Meyer's diffusion formula and its spurious composition dependence

Conventions

Two dilute gases, 1 and 2, share a temperature T and a uniform total pressure p. Their number densities are n₁ and n₂, with n = n₁ + n₂ = p/(kT), and x₁ = n₁/n is the mole fraction of gas 1. All gradients lie along z, and a prime means d/dz. Since n is uniform, n₂′ = −n₁′.

The molecules are rigid elastic spheres with masses m₁, m₂ and diameters d₁, d₂. Unlike molecules touch at the centre distance d₁₂ = (d₁ + d₂)/2. The reduced mass is μ = m₁m₂/(m₁ + m₂). The mean thermal speeds are c₁ = √(8kT/(πm₁)) and c₂ = √(8kT/(πm₂)).

J₁ and J₂ are number fluxes, positive towards +z. The diffusion coefficient D₁₂ is defined by J₁ = −D₁₂ n₁′ in the frame where J₁ + J₂ = 0.

Problem 1. The free-path flux of one gas

In the free-path model every molecule of gas i moves at speed cᵢ. It leaves each collision in a random direction, and its last collision before it crosses the plane z = 0 lay one path λᵢ back. Find the flux through the plane to first order in the gradient.

Solution

Let θ be the angle between a molecule's velocity and +z, and let q = cos θ. For random directions q is spread evenly over −1 to 1, with weight dq/2. A molecule that crosses with direction q comes from z = −λᵢq, where the density was nᵢ(0) − λᵢq nᵢ′. This holds for both signs of q, because downward-moving molecules (q < 0) come from above.

The flux is the density times the velocity component cᵢq, averaged over directions:

Γᵢ = ½ ∫ from −1 to 1 of [nᵢ(0) − λᵢq nᵢ′] cᵢq dq.

The first term is odd in q and vanishes. The second contains ∫q² dq = 2/3, so

Γᵢ = −(1/3) λᵢcᵢ nᵢ′.   (1)

The path λᵢ may itself vary with z through the composition. That variation multiplies nᵢ′ and is of second order, so the value of λᵢ at the plane suffices.

Problem 2. Zero net flow gives Meyer's formula

The two fluxes from (1) do not cancel in general. Let the gas as a whole drift at a velocity V that brings the net molecular flow to zero. Find D₁₂.

Solution

The drift adds nᵢV to each flux. With n₂′ = −n₁′ the total fluxes are

J₁ = n₁V − (1/3) λ₁c₁ n₁′,
J₂ = n₂V + (1/3) λ₂c₂ n₁′.

Setting J₁ + J₂ = 0 fixes the drift:

V = (λ₁c₁ − λ₂c₂) n₁′/(3n).

Insert this in J₁ and bring everything over 3n:

J₁ = −[nλ₁c₁ − n₁λ₁c₁ + n₁λ₂c₂] n₁′/(3n).

Because n − n₁ = n₂, the coefficient is

D₁₂ = (n₂λ₁c₁ + n₁λ₂c₂)/(3n).   (2)

This is Meyer's formula. Each gas's path is weighted by the amount of the other gas.

Problem 3. The free paths in a mixture

Express λ₁ and λ₂ through densities, diameters and masses.

Solution

Each velocity component of a molecule of gas i has the Maxwellian variance kT/mᵢ. The velocities of two molecules are independent, so each component of their relative velocity has variance kT/m₁ + kT/m₂ = kT/μ. The relative velocity is therefore Maxwellian with mass μ, and its mean magnitude is

G = √(8kT/(πμ)), with G² = c₁² + c₂².   (3)

For two molecules of the same gas i, the reduced mass is mᵢ/2 and the mean relative speed is √2 cᵢ.

A collision occurs when the centres approach within the contact distance, so the cross-section is πd₁² for a pair 1–1, πd₂² for a pair 2–2 and πd₁₂² for an unlike pair. The collision rates of one molecule of each gas are

Z₁ = √2 π n₁d₁²c₁ + π n₂d₁₂²G,
Z₂ = √2 π n₂d₂²c₂ + π n₁d₁₂²G.   (4)

The mean path between collisions is the distance covered per unit time divided by the number of collisions in that time: λ₁ = c₁/Z₁ and λ₂ = c₂/Z₂. Formula (2) becomes

D₁₂ = (n₂c₁²/Z₁ + n₁c₂²/Z₂)/(3n).   (5)

Problem 4. The two trace limits disagree

Keep n and T fixed. Evaluate (5) when gas 1 is a trace in gas 2, and when gas 2 is a trace in gas 1.

Solution

As n₁ → 0, n₂ → n. The second term of (5) vanishes, because Z₂ stays finite through the collisions 2–2. In the first term Z₁ → πn d₁₂²G, so

D₁₂(trace of 1) = c₁²/(3πn d₁₂²G).   (6)

Exchanging the labels gives

D₁₂(trace of 2) = c₂²/(3πn d₁₂²G).   (7)

Neither limit contains d₁ or d₂ apart from their mean d₁₂. Their ratio is

D₁₂(trace of 1)/D₁₂(trace of 2) = c₁²/c₂² = m₂/m₁.   (8)

For unequal masses Meyer's coefficient thus depends on composition, and the larger trace limit belongs to the lighter trace gas. By (3), the two limits add up to G/(3πn d₁₂²). This sum returns in the next problem.

Problem 5. Leave out the like collisions

When two molecules of gas 1 collide, their total momentum is conserved. The momentum of gas 1 as a whole does not change, so such a collision exerts no friction between the gases. Remove the like collisions from (4) and see what becomes of (5).

Solution

The rates reduce to Z₁ = πn₂d₁₂²G and Z₂ = πn₁d₁₂²G. The densities n₂ and n₁ in the numerators of (5) cancel against them:

D₁₂ = (c₁² + c₂²)/(3πn d₁₂²G) = G/(3πn d₁₂²).   (9)

The composition has dropped out. Within formula (5), its dependence on composition therefore enters through the like-collision terms.

This step shows where the dependence comes from, but it does not yet give a sound derivation. With like collisions removed, λ₂ = c₂/(πn₁d₁₂²G) grows without bound as n₁ → 0, and the first-order expansion of Problem 1 then fails. A momentum balance avoids free paths altogether.

Problem 6. The friction between two drifting gases

Let each gas have a Maxwellian velocity distribution at temperature T, shifted by its mean velocity u₁ or u₂. The difference w = u₁ − u₂ is small compared with √(kT/μ). Find the force per unit volume that gas 2 exerts on gas 1.

Solution

First take one collision. Let g be the relative velocity of molecule 1 with respect to molecule 2, and let χ be the angle through which the collision turns it. The momentum of molecule 1 is m₁ times the centre-of-mass velocity, plus μg. The centre-of-mass velocity does not change, so the momentum change is μ(g_after − g).

For rigid spheres the impact parameter b obeys b = d₁₂cos(χ/2). The target area for angles between χ and χ + dχ is

2πb|db| = ½πd₁₂² sin χ dχ.

This is proportional to the solid angle, so the outgoing relative velocity is isotropic and averages to zero. The mean momentum change of molecule 1 is −μg per collision.

Next average over the velocities. Collisions with relative velocity g occur at a rate per volume of n₁n₂πd₁₂²|g|, weighted by the distribution of g. The force density on gas 1 is therefore

F₁ = −n₁n₂πd₁₂²μ ⟨|g| g_z⟩.

The relative velocity is Maxwellian with mass μ and mean w. To first order in w, its distribution is the unshifted one times (1 + μw g_z/(kT)). The unshifted part contributes nothing, by symmetry. The rest gives

⟨|g| g_z⟩ = (μw/(kT)) ⟨|g| g_z²⟩₀ = (μw/(3kT)) ⟨|g|³⟩₀,

where the index 0 marks an average over the unshifted distribution. The Maxwellian integral is ⟨|g|³⟩₀ = 4kTG/μ, so ⟨|g| g_z⟩ = (4/3)Gw and

F₁ = −(4/3) π n₁n₂d₁₂² μG w.   (10)

The force on gas 2 is F₂ = −F₁.

The mean momentum change also explains the trace limits of Problem 4. Per collision, the velocity of molecule 1 changes on average by −(μ/m₁)g = −[m₂/(m₁ + m₂)]g. The free-path model instead lets every collision erase the whole velocity. If the rate Z₁ in (6) is multiplied by the fraction m₂/(m₁ + m₂), and the rate Z₂ in (7) by m₁/(m₁ + m₂), both limits become G/(3πn d₁₂²), which is (9).

Problem 7. The Stefan–Maxwell coefficient

Balance the friction (10) against the gradient of partial pressure in steady diffusion with J₁ + J₂ = 0. Both gases are present, there is no wall friction, and terms of second order in the gradient are dropped. Find D₁₂.

Solution

The partial pressure of gas 1 is n₁kT. The inertia of the steady flow contains products of a drift velocity and its gradient, which are of second order. What remains is

kT n₁′ = F₁.   (11)

Since J₁ = n₁u₁ and J₂ = n₂u₂ = −J₁, the velocity difference is

w = J₁/n₁ + J₁/n₂ = nJ₁/(n₁n₂).   (12)

Inserting (12) in (10) cancels the product n₁n₂:

kT n₁′ = −(4/3) π n d₁₂² μG J₁.

Comparison with J₁ = −D₁₂n₁′ and use of (3) give

D₁₂ = 3kT/(4πn d₁₂²μG) = [3/(8n d₁₂²)] √(kT/(2πμ)).   (13)

At fixed n and T this coefficient does not depend on composition. The number of unlike collisions per volume is proportional to n₁n₂, while by (12) the velocity difference needed for a given flux is proportional to 1/(n₁n₂). The balance for gas 2 gives the same coefficient, because F₂ = −F₁ and n₂′ = −n₁′.

The result (13) equals (9) times 9π/32 = 0.884. Free paths without like collisions therefore reproduce the dependence on n, T, d₁₂ and μ, with a different numerical factor.

Problem 8. H₂ and N₂: the coefficients

Take H₂ as gas 1 and N₂ as gas 2 at 1 kPa and 300 K, with molecular masses of 2.016 amu and 28.014 amu. Model the molecules as rigid spheres with assumed diameters d₁ = 0.28 nm and d₂ = 0.37 nm. Compare Meyer's coefficient with the Stefan–Maxwell coefficient over the whole range of composition.

Solution

The quantities common to both formulas are

n = p/(kT) = 2.41 × 10²³ m⁻³,
d₁₂ = 0.325 nm,
μ = 1.88 amu,
c₁ = 1780 m/s, c₂ = 476 m/s, G = 1840 m/s.

Formula (13) gives D₁₂ = 67.6 cm²/s for the model mixture. Formula (5), with the rates (4), gives a different value at each composition:

x₁ (H₂) | Meyer, cm²/s | Stefan–Maxwell, cm²/s
0 (trace of H₂) | 71.3 | 67.6
1/4 | 55.4 | 67.6
1/2 | 38.9 | 67.6
3/4 | 22.1 | 67.6
1 (trace of N₂) | 5.13 | 67.6

Meyer's first and last values differ by a factor of 13.9, which is m₂/m₁ as (8) requires. This ratio does not depend on the assumed diameters. Relative to the Stefan–Maxwell value, Meyer's coefficient is 1.06 times as large for a trace of H₂ and 0.0760 times as large for a trace of N₂.

Meyer's coefficient (5) is compared with the Stefan–Maxwell coefficient (13) and with the free-path result without like collisions (9), as functions of x₁ at 1 kPa and 300 K with the assumed diameters. Meyer's curve falls steadily as H₂ is added and crosses the Stefan–Maxwell line at x₁ = 0.061, while the other two coefficients stay constant.

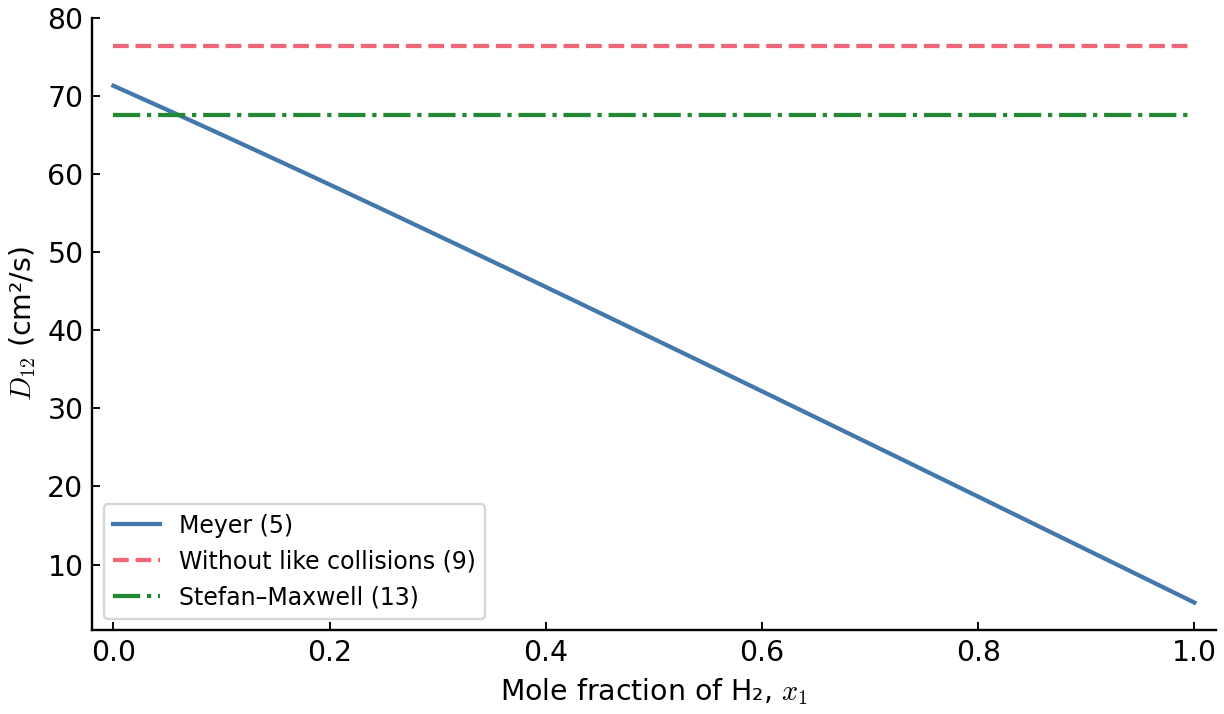

Problem 9. H₂ and N₂: the flux through a gas column

A straight column of length L = 10 cm holds the mixture of Problem 8. Its ends are kept at x₁ = 0.9 and x₁ = 0.1. The pressure is uniform, the net molecular flow is zero and the walls exert no friction. Find the steady flux of H₂ from each formula, and check the premises.

Solution

In the steady state J₁ = −nD₁₂ dx₁/dz is the same at every z. Let x_a and x_b be the mole fractions at the H₂-rich and the H₂-poor end. Integrating over the length gives

J₁ = (n/L) ∫ from x_b to x_a of D₁₂ dx₁.   (14)

With the constant coefficient (13) the profile x₁(z) is a straight line, and

J₁ = nD₁₂(x_a − x_b)/L = 1.30 × 10²² m⁻² s⁻¹.

With Meyer's coefficient the integral (14) gives 7.49 × 10²¹ m⁻² s⁻¹, which is 0.574 times the Stefan–Maxwell flux. The profile changes too. Since J₁ is constant, the slope of x₁ is proportional to 1/D₁₂, and Meyer's formula makes it 5.46 times as steep at the H₂-rich end as at the H₂-poor end.

Two premises need checking for the straight profile.

Free paths. Both rates (4) are linear in x₁ at fixed n, so the longest path of each gas occurs at one end of the composition range. The longest of the four end values is that of a trace of H₂ in N₂, λ₁ = 12.1 µm. This is less than a thousandth of L, and over one such path x₁ changes by 9.6 × 10⁻⁵.

Drift. By (12) the velocity difference is w = J₁/(n x₁x₂), with x₂ = 1 − x₁. In this column it is largest at the ends, where it reaches 0.601 m/s. This is less than a thousandth of √(kT/μ) = 1150 m/s, as the first-order friction (10) requires.

Both formulas have D₁₂ proportional to 1/n at fixed composition and temperature. The product nD₁₂ in (14) is then independent of pressure, and so are both fluxes, as long as the premises hold. A change of pressure therefore leaves the ratio of the two fluxes unchanged: in this model the disagreement comes from the treatment of collisions, whatever the density.